X-rays of vacuum wavelength λ strike a flat, laterally uniform stack at grazing angle θ. Depth z increases into the sample, and z = 0 is the top surface. The electron density ρ(z) is zero in the vacuum above and equals ρ_s > 0 throughout the deep substrate. The momentum transfer is q = (4π/λ) sin θ, and the time factor is exp(−iωt), so exp(ikz) with k > 0 travels into the sample. The electric field lies parallel to the surface and perpendicular to the plane of incidence. Absorption is left out, and electrons respond as free charges, so the refractive index obeys n² = 1 − r_e λ² ρ/π, where r_e is the classical electron radius.

PROBLEM 1. The depth equation

Find the equation for the field as a function of depth, and the value q_c of q below which a sharp substrate reflects totally.

Solution. Write the field as ψ(z) exp(ik_x x), with k_x = (2π/λ) cos θ. The Helmholtz equation gives

ψ″ + [(2π/λ)² n² − k_x²] ψ = 0.

The vacuum part of the bracket is (2π/λ)² sin² θ = q²/4. The density part is −(2π/λ)² r_e λ² ρ/π = −4π r_e ρ. Therefore

ψ″ + [q²/4 − 4π r_e ρ(z)] ψ = 0.

In the substrate the normal wave number is q_s/2, where

q_s = √(q² − q_c²), q_c² = 16π r_e ρ_s.

For q < q_c the wave number is imaginary. The field then decays with depth, carries no power downward, and the reflectivity is 1.

PROBLEM 2. The sharp substrate

Find the reflectivity R_F of an abrupt step from vacuum to ρ_s, and its form for q ≫ q_c.

Solution. Above the step ψ = exp(iqz/2) + r exp(−iqz/2), and below it ψ = t exp(iq_s z/2). Continuity of ψ and ψ′ at z = 0 gives

1 + r = t, q(1 − r) = q_s t.

Eliminating t yields r_F = (q − q_s)/(q + q_s). Multiply numerator and denominator by q + q_s and use q² − q_s² = q_c²:

r_F = q_c²/(q + q_s)², R_F = |r_F|².

For q ≫ q_c, q_s tends to q, so

r_F → q_c²/(4q²), R_F → q_c⁴/(16q⁴).

PROBLEM 3. Reflection from a weak density profile

Find the reflection amplitude of an arbitrary ρ(z) to first order in the density.

Solution. Put k = q/2 and move the density term to the right:

ψ″ + k²ψ = 4π r_e ρ(z) ψ.

The function G(z,z′) = exp(ik|z − z′|)/(2ik) describes waves leaving the plane z′. Its slope jumps by 1 there, so G″ + k²G = δ(z − z′). Hence

ψ(z) = exp(ikz) + ∫ G(z,z′) 4π r_e ρ(z′) ψ(z′) dz′.

The Born approximation replaces ψ(z′) in the integral by the incident wave exp(ikz′). For a point above the sample, |z − z′| = z′ − z, and the scattered part becomes r exp(−ikz) with

r = (4π r_e/(iq)) ∫ ρ(z) exp(iqz) dz.

One factor exp(iqz/2) is the phase on the way down to depth z, and the other is the phase on the way back.

The substrate has no lower end, so the integral needs a definition. Multiply the density by exp(−ηz) with η > 0, evaluate the integral, and let η go to zero last. This describes a substrate that fades away ever more slowly.

PROBLEM 4. The master formula

Express the reflectivity through the density gradient and divide it by that of the sharp substrate.

Solution. Integrate by parts with the fading factor in place. The boundary terms vanish, because ρ = 0 above the sample and the factor removes the lower end:

∫ ρ exp(iqz − ηz) dz = −[1/(iq − η)] ∫ (dρ/dz) exp(iqz − ηz) dz.

The gradient is confined to a finite depth range, so η can now be set to zero. The prefactor becomes −1/(iq) = i/q, and

r = (4π r_e/q²) ∫ (dρ/dz) exp(iqz) dz.

Since 4π r_e = q_c²/(4ρ_s), this is

r = [q_c²/(4q²)] Φ(q), Φ(q) = (1/ρ_s) ∫ (dρ/dz) exp(iqz) dz.

The bracket is the large-q amplitude of the sharp substrate from Problem 2. The master formula follows:

R(q)/R_F(q) = |Φ(q)|² = |(1/ρ_s) ∫ (dρ/dz) exp(iqz) dz|².

An abrupt density step Δρ at depth z_j contributes (Δρ/ρ_s) exp(iqz_j) to Φ. A single step ρ_s at z = 0 gives Φ = 1, as it must.

PROBLEM 5. A uniform film and a second condition

A film of density ρ_f and thickness D lies on the substrate. Let f = ρ_f/ρ_s, with 0 < f < 1. Find R/R_F, and use the full two-interface amplitude to find what the Born approximation requires besides q ≫ q_c.

Solution. The steps are ρ_f at z = 0 and ρ_s − ρ_f at z = D, so

Φ = f + (1 − f) exp(iqD),
R/R_F = f² + (1 − f)² + 2f(1 − f) cos(qD).

The fringes have period 2π/D in q.

Summing all internal reflections gives

r = [a + b exp(iq_f D)]/[1 + ab exp(iq_f D)], q_f = √(q² − f q_c²),

with a = (q − q_f)/(q + q_f) and b = (q_f − q_s)/(q_f + q_s). For q ≫ q_c these tend to a = f q_c²/(4q²) and b = (1 − f) q_c²/(4q²), and the product ab is of higher order. The steps of the master formula are recovered, but the phase is q_f D instead of qD. The difference is

(q − q_f)D = f q_c² D/(q + q_f) ≈ f q_c² D/(2q).

It grows with thickness. The Born phase therefore needs f q_c² D/(2q) ≪ 1 as well as q ≫ q_c. For a graded film, adding the contributions of thin slices gives the phase lag

δ = (8π r_e/q) ∫ ρ dz, taken through the film,

and the condition is δ ≪ 1.

PROBLEM 6. A depleted resist surface

A resist film has density ρ_f except in a top layer of thickness d < D. There the density rises linearly from (1 − β)ρ_f at the surface to ρ_f at depth d, with 0 < β < 1. The surface and the substrate interface are abrupt. Find R/R_F.

Solution. The gradient has three parts:
• a step (1 − β)ρ_f at z = 0;
• a constant slope βρ_f/d for 0 < z < d;
• a step ρ_s − ρ_f at z = D.

The first two form the surface amplitude fS, where

S = 1 − β + (β/d) ∫₀ᵈ exp(iqz) dz = 1 − β + β exp(iu) (sin u)/u, u = qd/2.

Its squared modulus is

|S|² = (1 − β)² + β(1 − β) sin(2u)/u + β² (sin² u)/u².

With χ the phase of S, Φ = f|S| exp(iχ) + (1 − f) exp(iqD), and therefore

R/R_F = f²|S|² + (1 − f)² + 2f(1 − f)|S| cos(qD − χ).

Because |(sin u)/u| ≤ 1, the triangle inequality gives |S| ≤ 1: depletion weakens the surface reflection or leaves it unchanged. For u ≫ 1 the slope contributes little, and S tends to 1 − β, the height of the remaining surface step in units of ρ_f.

PROBLEM 7. Reading the depletion from the fringe envelopes

Take a model stack with assumed electron densities ρ_s = 700 nm⁻³ and ρ_f = 450 nm⁻³. The assumed film thickness is D = 20 nm, the assumed depletion thickness d = 2 nm, and the assumed surface deficit β = 0.3. Compare the fringe envelopes with those of an undepleted film at q = 4, 5 and 6 nm⁻¹.

Solution. First check the conditions. The critical value is q_c = 0.315 nm⁻¹. At the smallest q of the set, (q_c/q)² = 0.0062. The electrons per area in the film number ρ_f(D − βd/2), because the linear deficit removes a triangle from the profile. The phase lag at the same q is thus

δ = 8π r_e ρ_f (D − βd/2)/q = 0.16 rad.

Both quantities decrease as q increases.

At fixed |S|, the cosine in Problem 6 runs between −1 and 1. This defines the upper and lower envelopes of R/R_F:

U = [f|S| + (1 − f)]², L = [f|S| − (1 − f)]².

Neither contains D, so a shift of the phase qD moves the fringes without changing U or L. Here f = 0.643. The undepleted film has |S| = 1, hence U = 1 and L = (2f − 1)² = 0.0816. The depleted film gives:

q (nm⁻¹) | R_F | |S| | U | L
4 | 2.42 × 10⁻⁶ | 0.738 | 0.692 | 0.0138
5 | 9.87 × 10⁻⁷ | 0.686 | 0.637 | 0.00702
6 | 4.75 × 10⁻⁷ | 0.687 | 0.638 | 0.00710

At all three values of q, both envelopes lie below those of the undepleted film. The upper one falls because the surface wave is weaker. The lower one falls because the surface amplitude f|S| comes closer to the substrate-interface amplitude 1 − f, so the two waves cancel more completely.

The envelopes can also be inverted. In this model f|S| > 1 − f at the three values of q, so the square roots are √U = f|S| + (1 − f) and √L = f|S| − (1 − f). Adding and subtracting gives

f = 1 − (√U − √L)/2, |S| = (√U + √L)/(2f).

The difference of the roots yields the density ratio of resist and substrate, and their sum then yields the surface factor. Fitting |S| over a range of q with the formula of Problem 6 determines the model parameters β and d: the level approached at large qd sets β, and the oscillation with qd sets d.

The plot below shows |S| against q for the model layer, with β = 0.3 and d = 2 nm, and for two variations: one with d halved, the other with β doubled. Halving d stretches the oscillation in q but leaves it around the same level 1 − β, whereas doubling β lowers that level.

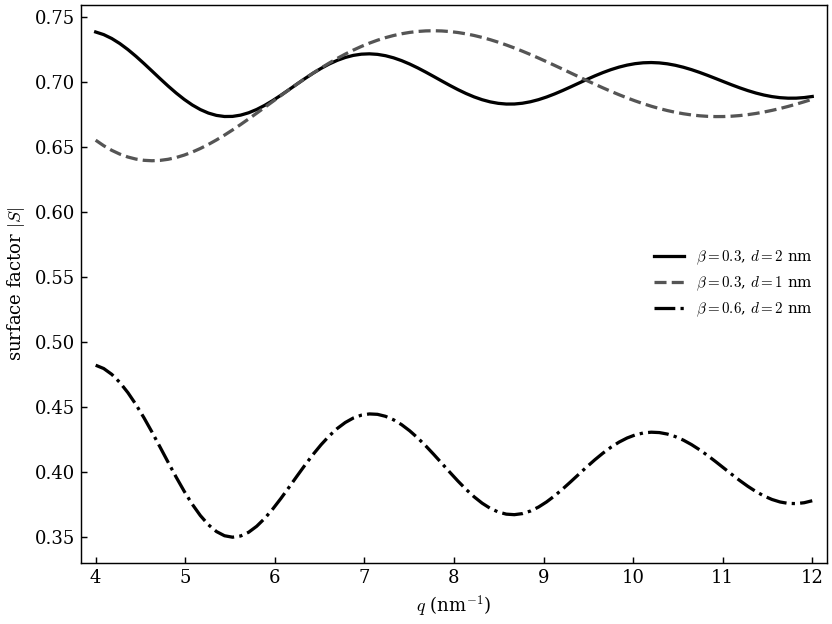

